# A thick wire over a plane: plate plus half-cylinders

## The problem

**Lecturer:** A straight Cu line has a rectangular cross-section of width $w$ = 50 nm and thickness $t$ = 90 nm. Its underside lies at a height $h$ = 80 nm above a grounded conducting plane, with SiCOH in between. The line is $L$ = 100 µm long and is held at $V$ = 0.8 V. We represent the SiCOH by a linear, isotropic, uniform dielectric with an assumed relative permittivity $\varepsilon_r$ = 2.7, so the capacitances we obtain are those of this model. There are four tasks.

1. Derive the capacitance per unit length of a circular cylinder parallel to a plane.
2. Build from it a formula for the line, replacing the sides by half-cylinders of radius $t/2$.
3. Evaluate the capacitance per unit length, the total capacitance and the charge.
4. Check the formula against bounds and against a numerical solution for the rectangle.

**Student:** Those data do not fix the problem. The side walls and the top carry charge too, and you have not said what surrounds them.

**Lecturer:** We take the same dielectric to fill the whole half-space above the plane, outside the wire, and to contain no free charge. The plane is infinite and there are no other conductors. The problem is static, so the wire is an equipotential and no material constant of copper enters. We solve the two-dimensional problem of an infinitely long line and multiply by $L$, which leaves out the fields at the ends.

We use SI units, with $\varepsilon=\varepsilon_r\varepsilon_0$. The coordinate $x$ runs horizontally from the middle of the wire, and $y$ is the height above the plane. The potential $\phi$ vanishes on the plane and far away. If the wire carries a charge $\lambda$ per unit length, its capacitance per unit length $C'$ and its dimensionless shape factor $g$ are defined by

$$C'=\frac{C}{L}=\frac{\lambda}{V}=\varepsilon g .$$

## 1. A cylinder over a plane

**Student:** The wire has flat faces. Why not treat the underside as a parallel plate, write $C'=\varepsilon w/h$ and stop?

**Lecturer:** That assigns charge to the underside and none to the two side walls and the top, which together make up $2t+w$ = 230 nm of the perimeter. We need a solvable problem in which the conductor has sides and a top, and the cylinder supplies one.

Start with a filament of charge $\lambda$ per unit length at $(0,s)$. By Gauss's law its field at a distance $r$ is $\lambda/(2\pi\varepsilon r)$, so its potential is $-(\lambda/2\pi\varepsilon)\ln r$ plus a constant. Add an image filament $-\lambda$ at $(0,-s)$. The sum of the two potentials is

$$\phi=\frac{\lambda}{2\pi\varepsilon}\ln\frac{r_-}{r_+},\qquad r_\pm^2=x^2+(y\mp s)^2, \tag{1}$$

where $r_+$ is the distance to the positive filament and $r_-$ the distance to the image. On the plane $r_+=r_-$, and far away their ratio tends to one, so $\phi$ vanishes in both places.

**Student:** Then put the filament on the axis of a cylinder of radius $a$ whose centre is at height $d$. On the surface $r_+=a$, but $r_-$ runs from $2d-a$ at the bottom to $2d+a$ at the top. Your cylinder is not an equipotential.

**Lecturer:** That shows that the filament cannot sit on the axis. We leave $s$ free and find the equipotentials of Eq. (1). Set $r_-/r_+=e^{u}$ with a constant $u>0$ and square:

$$x^2+(y+s)^2=e^{2u}\left[x^2+(y-s)^2\right].$$

Collecting terms gives

$$(e^{2u}-1)(x^2+y^2+s^2)=2ys\,(e^{2u}+1),$$

or $x^2+y^2+s^2=2ys\coth u$. Completing the square in $y$, with $\coth^2u-1=1/\sinh^2u$, we obtain

$$x^2+(y-s\coth u)^2=\frac{s^2}{\sinh^2u}.$$

Each equipotential is therefore a circle. It coincides with the surface of our cylinder if $d=s\coth u$ and $a=s/\sinh u$, that is, if

$$\cosh u=\frac{d}{a},\qquad s=\sqrt{d^2-a^2}. \tag{2}$$

These equations have a solution whenever $d>a$, which says that the cylinder clears the plane.

**Student:** The charge of a conductor sits on its surface. Why should a fictitious filament give the right capacitance?

**Lecturer:** The height $s=\sqrt{(d-a)(d+a)}$ is the geometric mean of the heights of the lowest and highest points of the cylinder, so the filament lies inside it. Throughout the dielectric, Eq. (1) then satisfies Laplace's equation. It is constant on the cylinder and zero on the plane and at infinity, so by the uniqueness theorem it is the potential of the real arrangement. By Gauss's law the surface charge equals the enclosed filament charge $\lambda$. On the surface Eq. (1) reads $V=\lambda u/(2\pi\varepsilon)$, and with Eq. (2) this gives

$$C'_{\mathrm{cyl}}=\frac{2\pi\varepsilon}{\operatorname{arccosh}(d/a)}. \tag{3}$$

## 2. From the cylinder to the wire

**Lecturer:** Give the cylinder the thickness and the clearance of the wire, so that $a=t/2$ and $d=h+t/2$. Equation (2) becomes

$$u=\operatorname{arccosh}\left(1+\frac{2h}{t}\right),\qquad s=\sqrt{h(h+t)}. \tag{4}$$

Now cut the cylinder along the vertical plane $x=0$, move the halves apart, and insert a rectangular slab of width $b$ and thickness $t$. The new conductor has a flat underside at height $h$, a flat top at height $h+t$ and two rounded sides.

**Student:** Its overall width is $b+t$, so you must choose $b=w-t$. For our line that is −40 nm, and a slab cannot have a negative width.

**Lecturer:** The choice $b=w-t$ requires $w\ge t$ and then gives a shape that lies inside the rectangle, with the four corners removed. The choice $b=w$ attaches the half-cylinders outside the side walls and gives a shape that contains the rectangle. We take the mean of these two expressions,

$$b=w-\frac{t}{2}. \tag{5}$$

**Student:** Nothing in Laplace's equation told you to take the mean.

**Lecturer:** Equation (5) is a premise of the model, and the fourth task tests its outcome. It places the axis of each half-cylinder a distance $t/4$ inside the wall that it replaces. The half-cylinder bulges $t/4$ beyond that wall. The corners of the rectangle lie at a distance $\sqrt{(t/4)^2+(t/2)^2}=\sqrt5\,t/4$ from the nearer axis, which exceeds $t/2$, so they stick out of the rounded shape. The replacement thus adds metal at mid-height and removes metal at the corners. The requirement $b\ge0$ restricts the construction to $w\ge t/2$.

Two more premises fix the charges. First, each half-cylinder keeps the charge that it had as part of the whole cylinder at the same voltage. By mirror symmetry that is $C'_{\mathrm{cyl}}V/2$ per unit length, so the two halves together contribute $C'_{\mathrm{cyl}}V$. Second, the slab has the uniform field $V/h$ beneath it and no charge on its top. Its underside then carries a surface charge density $\varepsilon V/h$, or $\varepsilon bV/h$ per unit length.

All three pieces are at the same voltage, so we add their charges and divide by $V$:

$$\boxed{\;\frac{C}{L}\approx\varepsilon\left[\frac{w-t/2}{h}+\frac{2\pi}{\operatorname{arccosh}(1+2h/t)}\right],\qquad w\ge\frac t2\;} \tag{6}$$

**Student:** Each piece solves Laplace's equation in its own region. Why is the sum not the true solution, at least for the rounded shape?

**Lecturer:** The pieces must also join. On each cut the horizontal field is zero from both sides, so the flux matches. The potential must match as well. Beneath the half-cylinder, on the cut, Eq. (1) has $r_-=s+y$ and $r_+=s-y$, which gives

$$\phi=\frac{V}{u}\ln\frac{s+y}{s-y},\qquad 0\le y\le h,$$

whereas beneath the slab $\phi=Vy/h$. The two agree at $y=0$ and at $y=h$. For our dimensions $s$ = 116.6 nm, and at $y=h/2$ the first expression gives $\phi/V$ = 0.425 while the second gives $1/2$. The potential jumps across the cut, so the assembled field is not a solution. Equation (6) thus contains two approximations: the change of shape and the addition of fields that were found separately.

## 3. The numbers

**Student:** The condition on the width holds, since $t/2$ = 45 nm is less than $w$ = 50 nm. The slab is $b$ = 5.0 nm wide, and the plate term in the bracket is

$$\frac{b}{h}=\frac{5.0\ \mathrm{nm}}{80\ \mathrm{nm}}=0.0625.$$

For the cylinder term I need

$$z=1+\frac{2h}{t}=1+\frac{2\times 80\ \mathrm{nm}}{90\ \mathrm{nm}}=2.778,$$

$$u=\operatorname{arccosh}z=\ln\left(z+\sqrt{z^2-1}\right)=1.681.$$

Hence $2\pi/u$ = 3.738, and the whole bracket is $g$ = 3.801. The nanometres have cancelled in both terms, so the unit must come from the permittivity.

**Lecturer:** The permittivity of the model is

$$\varepsilon=2.7\times 8.854\ \mathrm{pF/m}=23.91\ \mathrm{pF/m}.$$

The plate term contributes 1.49 pF/m and the two half-cylinders contribute 89.4 pF/m. Together they give

$$C'=23.91\ \mathrm{pF/m}\times 3.801=90.9\ \mathrm{pF/m}.$$

One pF/m equals one aF/µm, so the total capacitance and the charge are

$$C=C'L=90.9\ \mathrm{aF}/\mu\mathrm{m}\times 100\ \mu\mathrm{m}=9.09\ \mathrm{fF},$$

$$Q=CV=9.09\ \mathrm{fF}\times 0.8\ \mathrm{V}=7.27\ \mathrm{fC}.$$

Your parallel-plate proposal gives $\varepsilon w/h$ = 14.9 pF/m, which is smaller by a factor of 6.08.

**Student:** The plate term is 1.6 percent of the total. I do not believe that the face nearest the ground plane carries so little of the charge.

**Lecturer:** The plate term belongs to the slab of width $b$, and the underside of the rectangle carries more than that. To prove it, let $\phi$ be the true potential of the rectangular wire and consider $f=Vy/h-\phi$ in the layer $0\le y\le h$. By the maximum principle $\phi$ lies between $0$ and $V$, so $f$ is bounded and is non-negative at $y=h$. It also vanishes on the plane and satisfies Laplace's equation, so the same principle makes it non-negative throughout the layer.

On the underside of the wire $f=0$. Since $f$ is non-negative just below, $\partial f/\partial y\le0$ there, which means $\partial\phi/\partial y\ge V/h$. The surface charge density on that face is $\varepsilon\,\partial\phi/\partial y$, so the face carries at least $\varepsilon wV/h$ per unit length. That is $w/b$ = 10 times the charge of the plate term. The two terms of Eq. (6) are therefore not the charges of individual faces of the rectangle: the half-cylinders also stand for most of its underside.

**Student:** Then the rule that doubling the dielectric thickness halves the capacitance cannot hold for this formula.

**Lecturer:** Doubling $h$ halves the plate term, but in the cylinder term $h$ stands inside a logarithm. At a height of 160 nm, Eq. (6) gives $g$ = 2.891 and $C'$ = 69.1 pF/m, a reduction of 24 percent. If instead we scale $w$, $t$ and $h$ by a common factor, both terms stay the same, because each depends on ratios of lengths.

## 4. Checking the formula

**Student:** You changed the shape, chose $b$ by decree and joined fields that do not match. What can you prove about the rectangle itself?

**Lecturer:** We can bracket its capacitance by Dirichlet's principle. Among continuous, piecewise smooth functions $\psi$ that equal $V$ on the wire and zero on the plane, the true potential minimises the field energy. That energy is $C'V^2/2$ per unit length, so

$$C'V^2=\min_\psi\int\varepsilon\,|\nabla\psi|^2\,dx\,dy, \tag{7}$$

with the integral taken over the dielectric.

Suppose that a conductor A fits inside a conductor B. Take the true potential of B and continue it with the constant value $V$ into the part of B that lies outside A. This is an admissible function for A. The added region has zero gradient, so the integral is still $C'_BV^2$. The minimum for A cannot exceed it, and hence $C'_A\le C'_B$.

**Student:** Then I can use Eq. (3) twice, with one circle inside the rectangle and one around it. Since $w<t$, a circle of radius $w/2$ fits inside, touching the underside, with its centre at height $h+w/2$. The circle through the four corners has radius $\tfrac12\sqrt{w^2+t^2}$ = 51.5 nm and its centre at height $h+t/2$ = 125 nm, so it clears the plane. For the rectangle this gives

$$\frac{2\pi}{\operatorname{arccosh}(1+2h/w)}\le g\le\frac{2\pi}{\operatorname{arccosh}\left[(2h+t)/\sqrt{w^2+t^2}\right]}, \tag{8}$$

or 2.97 ≤ $g$ ≤ 4.09.

**Lecturer:** The value 3.80 from Eq. (6) lies inside this bracket. Your parallel-plate value, $w/h$ = 0.625, falls short of even the lower bound by a factor of 4.76.

**Student:** The bracket still allows Eq. (6) to be anywhere from 7.1 percent too low to 28 percent too high. It does not even give the sign of the error.

**Lecturer:** To estimate the error we solve for the charge on the rectangle numerically. Divide its perimeter into $N$ strips of equal width $\Delta$, with midpoints $(x_i,y_i)$ and unknown charges $\lambda_i$ per unit length. We require the potential at every midpoint to be $V$:

$$\sum_{j=1}^{N}P_{ij}\lambda_j=2\pi\varepsilon V.$$

We treat the other strips, and all the images, as filaments at their midpoints. Equation (1) then gives, for $i\ne j$,

$$P_{ij}=\frac12\ln\frac{(x_i-x_j)^2+(y_i+y_j)^2}{(x_i-x_j)^2+(y_i-y_j)^2}.$$

**Student:** That expression diverges for $i=j$, so a strip cannot be a filament at its own midpoint.

**Lecturer:** For that term we spread the charge uniformly across the strip and keep its image as a filament at the distance $2y_i$. With $\xi$ measured along the strip from its midpoint,

$$P_{ii}=\frac1\Delta\int_{-\Delta/2}^{\Delta/2}\ln\frac{2y_i}{|\xi|}\,d\xi=1+\ln\frac{4y_i}{\Delta},$$

which is finite. Solving the linear equations and adding the charges gives

$$g=\frac{\sum_i\lambda_i}{\varepsilon V}=2\pi\sum_{i,j}\left(P^{-1}\right)_{ij}. \tag{9}$$

We first try this method on the cylinder of diameter $t$, whose capacitance we know. With 56 strips, Eq. (9) gives $g$ = 3.745, against 3.738 from Eq. (3), and the two agree within half a percent. For the rectangle we use strips of width 5 nm and then 2.5 nm. The results stand beside the earlier ones in this table.

| Calculation | $g$ | $C'$ (pF/m) |
|---|---|---|
| Parallel plate of width $w$ | 0.625 | 14.9 |
| Inner circle, lower bound in Eq. (8) | 2.97 | 71.1 |
| Rectangle, 56 strips | 3.573 | 85.4 |
| Rectangle, 112 strips | 3.574 | 85.5 |
| Plate plus half-cylinders, Eq. (6) | 3.801 | 90.9 |
| Outer circle, upper bound in Eq. (8) | 4.09 | 97.9 |

Both numerical values lie within the bounds, and halving the strip width changes the result by less than half a percent. Equation (6) exceeds the value from the finer division by 6.3 percent. This is a numerical estimate of its error at our ratios $w/h$ and $t/h$.

The curve of Eq. (6) stays between the two bounds of Eq. (8) throughout the plot of $C'$ against the height $h$, in which we keep $w$ = 50 nm, $t$ = 90 nm and $\varepsilon_r$ = 2.7 fixed. All three fall far more slowly than the parallel-plate value $\varepsilon w/h$, which becomes a poorer estimate the higher the line lies. The point at $h$ = 80 nm is our numerical result for the rectangle with the finer division.

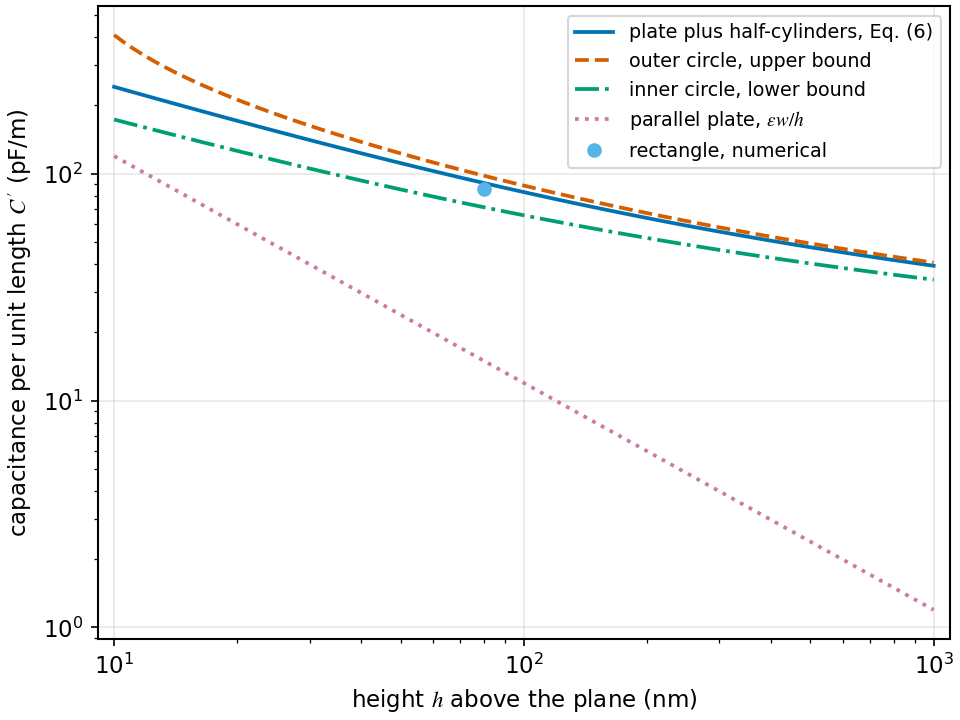

**Student:** Then I could remove the excess by choosing a narrower slab than Eq. (5) prescribes.

**Lecturer:** At these dimensions the cylinder term alone, 3.738, already exceeds the numerical value 3.574. No slab of non-negative width can remove the excess while the radius stays at $t/2$. Even with $b=0$ the substitute conductor is 90 nm wide at mid-height, where the line is 50 nm wide.

**Student:** All of this rests on the dielectric surrounding the wire. Suppose that it stops at $y=h$, with an air gap beside and above the line.

**Lecturer:** We model the gap as vacuum. Equation (7) holds with a permittivity that depends on position, and that permittivity now lies between $\varepsilon_0$ and $\varepsilon$ at every point. For each trial function the integral therefore lies between its values for the two uniform fillings, and the minima are ordered in the same way:

$$\varepsilon_0\,g\le C'_{\mathrm{gap}}\le\varepsilon\,g.$$

Here $g$ is the shape factor of the rectangle in a uniform medium. With its numerical value, the capacitance with the gap lies between 31.6 and 85.5 pF/m. Equation (6) was built for a single permittivity, so it applies to the fully embedded line of our problem.

For that line, with the assumed $\varepsilon_r$ = 2.7, the plate and half-cylinders give $C/L$ = **90.9 pF/m**, $C$ = **9.09 fF** and $Q$ = **7.27 fC**. The numerical solution for the rectangle gives $C$ = 8.55 fF, and Eq. (8) confines its capacitance to the range from 7.11 to 9.79 fF.